Margin notes on voltage derating at fixed on-resistance

Conventions. A switch blocks the voltage V. Its breakdown voltage is V_B, and x = V_B/V ≥ 1 is the derating ratio. Cosmic-ray failures occur independently in disjoint parts of the chip, at the rate per area

r = K exp[−B(1 − V/V_B)],

where K and B are positive and, until Note 6, independent of V and V_B. The specific resistance ρ is resistance times area, with ρ = kV_B^m, m > 0 and k constant. The area A that conducts is also the area exposed to failure; edge termination is left out. The logarithm ln is natural.

NOTE 1. On "specific resistance scales as V_B^m"

Problem. A one-sided plane junction has a uniformly doped n-type drift region that is just depleted at breakdown. The effective ionisation coefficient is aE⁷, with E the field, and breakdown means that its integral over the depleted depth equals 1. The mobility μ is constant, all donors are ionised, and the built-in voltage is left out. Find m and k.

Solution. Let z be the depth, W the thickness, N the doping, e the elementary charge and ε the permittivity. Gauss's law gives a field that falls linearly from its peak E_c to zero:

E(z) = E_c(1 − z/W), with E_c = eNW/ε.

The area under this line is the breakdown voltage, V_B = E_cW/2. The breakdown condition is

∫₀^W aE⁷ dz = aE_c⁷W/8 = 1.

Inserting W = 2V_B/E_c turns it into aE_c⁶V_B/4 = 1, so

E_c = [4/(aV_B)]^(1/6).

The peak field therefore falls as the breakdown voltage rises. In the on-state the whole thickness W conducts with electron density N. With eN = εE_c/W,

ρ = W/(eNμ) = W²/(εμE_c) = 4V_B²/(εμE_c³).

Since E_c³ = 2/√(aV_B), the result is

ρ = 2√a V_B^(5/2)/(εμ).

Hence m = 5/2 and k = 2√a/(εμ). A peak field independent of V_B would give m = 2; the extra 1/2 comes from the cube of the falling E_c.

NOTE 2. On "the total failure rate"

Problem. The device resistance R and the blocked voltage V are prescribed. Write the total failure rate Λ as a function of x alone. Then state what changes if V is lowered on a finished chip instead.

Solution. The resistance fixes the area:

A = ρ/R = kV_B^m/R = (kV^m/R) x^m.

Rates of independent events in disjoint areas add, so Λ = Ar, and

Λ(x) = Λ₁ x^m exp[−B(1 − 1/x)], with Λ₁ = KkV^m/R.

Here Λ₁ is the total rate of a device with V_B = V. The factor x^m is the larger chip, and the exponential is the lower stress. Both V and R sit in Λ₁, so neither affects the position of a minimum in x. The same holds for K, and for a constant fraction of time spent blocking, which multiplies Λ₁.

On a finished chip, A and V_B are fixed. Then ln Λ contains V only through BV/V_B, and its slope B/V_B is positive. Lowering V lowers the rate all the way, with no interior minimum. The competition between stress and area belongs to the other kind of derating, in which V stays and a device of higher V_B is designed for the same R.

NOTE 3. On "the rate is least at V_B/V = B/m"

Problem. Find the least value of Λ on x ≥ 1, and show that it is a global minimum. Explain the condition B > m.

Solution. Take the logarithm and differentiate:

ln(Λ/Λ₁) = m ln x − B + B/x,

d ln Λ/dx = m/x − B/x² = (m/x²)(x − B/m).

The factor m/x² is positive, so the sign is that of x − x₀, with

x₀ = B/m.

If B > m, the point x₀ lies inside the range x > 1. The rate falls from x = 1 to x₀ and rises from there on, which makes x₀ the global minimum. If B ≤ m, the slope is positive for every x > 1, and the least rate sits at the end point x = 1.

The proof uses the sign of the slope; ln Λ is not convex in x. The second derivative is

d² ln Λ/dx² = −m/x² + 2B/x³,

which is positive at x₀ but turns negative beyond x = 2x₀. In the variable ln x the function is convex: its second derivative there is B/x > 0.

The rate per area has no such minimum. It obeys d ln r/dx = −B/x² < 0 and falls throughout. The minimum arises because its relative fall per relative step in V_B is B/x, which shrinks with x, while the relative growth of the area stays at m. The two balance at B/x = m.

NOTE 4. On the shape of the minimum

Problem. Express Λ/Λ_min through the distance from the optimum. Is it worse to choose V_B too low or too high by the same factor?

Solution. For B > m, inserting x₀ gives the least rate

Λ_min = Λ₁ (B/m)^m exp(m − B).

Now put x = x₀ exp(y), so that y = ln(x/x₀). Then B/x = m exp(−y), and the terms in B cancel:

Λ/Λ_min = exp{m[y + exp(−y) − 1]}.

Measured from its own optimum, the curve depends on m alone. The parameter B sets where the optimum lies.

To compare errors by the same factor, take y > 0 and subtract the two logarithms:

ln Λ(−y) − ln Λ(y) = 2m(sinh y − y) > 0,

because the power series of sinh y starts with y and continues with positive terms. A breakdown voltage too low by a given factor costs more than one too high by that factor, provided that both choices satisfy x ≥ 1.

NOTE 5. On the price in chip area

Problem. By how much does the rate change per relative change in area? Which V_B is best if the area may not exceed A_max? Which V_B minimises the product AΛ?

Solution. At fixed V and R, ln A = m ln x + constant. Dividing the two derivatives gives

d ln Λ/d ln A = 1 − x₀/x.

Below the optimum this is negative, and it approaches zero at x₀. Each further relative step in area buys a smaller relative drop in rate.

Let A₀ be the area at x₀. From A/A₀ = (x/x₀)^m, the cap corresponds to

x_max = x₀ (A_max/A₀)^(1/m).

If 1 ≤ x_max < x₀, the rate falls over the whole permitted range, and the best choice is x_max itself. If x_max ≥ x₀, the choice is x₀, and the remaining area is left unused.

For the product,

d ln(AΛ)/d ln A = 2 − x₀/x,

which changes from negative to positive at x = x₀/2 = B/(2m). This is the minimum of AΛ if B > 2m. At that point a small relative increase in area lowers the rate by the same relative amount.

NOTE 6. On the constancy of K

Problem. Suppose that the rate per area is also proportional to the thickness w depleted at the operating voltage V. Where does the optimum move for the drift region of Note 1?

Solution. At the voltage V the depletion edge lies at w = √(2εV/(eN)), while at breakdown W = √(2εV_B/(eN)). Hence w = W√(V/V_B). With W = 2V_B/E_c and E_c from Note 1,

w = 2√(VV_B) (aV_B/4)^(1/6).

At fixed V this grows as V_B^(1/2 + 1/6) = V_B^(2/3). A higher-rated device has lighter doping, so the same V depletes a thicker layer.

In general, let K be replaced by a factor proportional to V_B^s at fixed V, with m + s > 0. Then x^m in Λ becomes x^(m+s), and the argument of Note 3 gives

x = B/(m + s), for B > m + s.

For the depleted thickness s = 2/3, and the optimum moves to a lower V_B. A value of B is thus tied to the form of the prefactor with which it is used.

NOTE 7. A silicon unipolar switch on a 400 V link

Problem. A switch with R = 1 Ω blocks V = 400 V, and m = 2.5. Model the drift region as in Note 1. The static dielectric constant of silicon is 11.7 at 300 K (compiled value, Ioffe Institute). Assumed parameters of the model are B = 20, μ = 1400 cm²/(V s) and a = 2 × 10⁻³⁵ cm⁶/V⁷. With constant K, find the optimum breakdown voltage and chip area. Then find the best choice under an area cap of 1 cm².

Solution. Since B > m, the optimum is interior:

x₀ = B/m = 8.0, and V_B = x₀V = 3200 V.

The specific resistance at this breakdown voltage is

ρ = 2√a V_B^(5/2)/(εμ) = 3.57 Ω cm²,

and the area is A₀ = ρ/R = 3.57 cm².

Four designs with the same R and V compare as follows. Areas follow from A₀(x/x₀)^m and rates from Note 4.

x/x₀ | V_B in V | A in cm² | Λ/Λ_min
1/4 | 800.0 | 0.112 | 56.5
1/2 | 1600 | 0.632 | 2.15
1 | 3200 | 3.57 | 1
3/2 | 4800 | 9.84 | 1.20

The last row shows the effect of derating beyond the optimum. Going from x₀ to 3x₀/2 multiplies the rate per area by exp(−m/3) = 0.435, but it multiplies the area by (3/2)^m = 2.76. The product is 1.20, so the total rate rises although each square centimetre fails less often.

Why does the total rate turn upward while the rate per area keeps falling? The plot shows Λ, r and A, each divided by its value at the optimum, against V_B at fixed V = 400 V and R = 1 Ω, with m = 2.5 and B = 20. Below the marked optimum the fall of r outweighs the growth of A; above it the growth of A outweighs the fall of r, and their product Λ rises again.

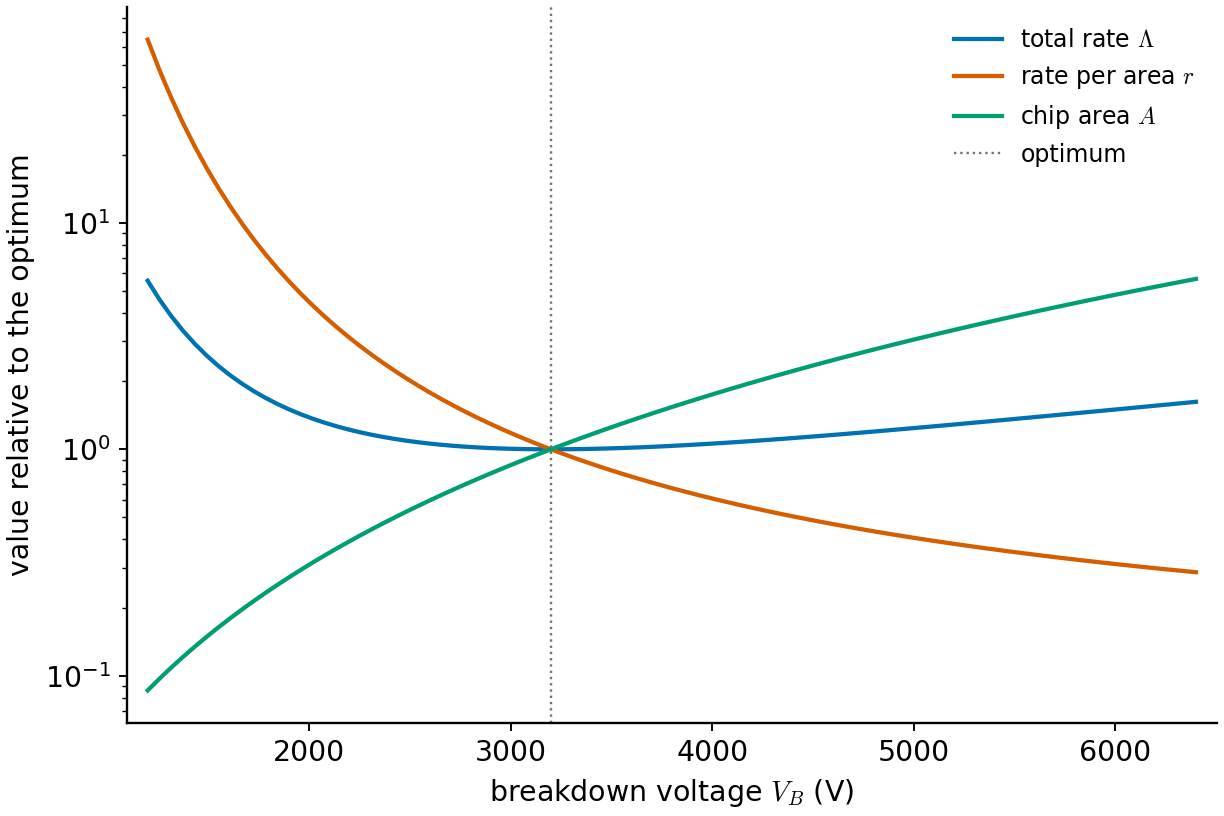

With the area capped at 1 cm², Note 5 gives

x_max = x₀(A_max/A₀)^(1/m) = 4.81.

This lies between 1 and x₀, so the best permitted breakdown voltage is x_max V = 1923 V. The total rate is then 1.47 times the minimum, on 0.280 times the area A₀.

If the prefactor instead follows the depleted thickness as in Note 6, with the same assumed B, the optimum without a cap becomes

V_B = BV/(m + 2/3) = 2526 V.

These voltages, areas and rate ratios are results of the model with its assumed parameters. The value of K cancels from every ratio, and the optimum voltages without a cap do not depend on R, μ or a.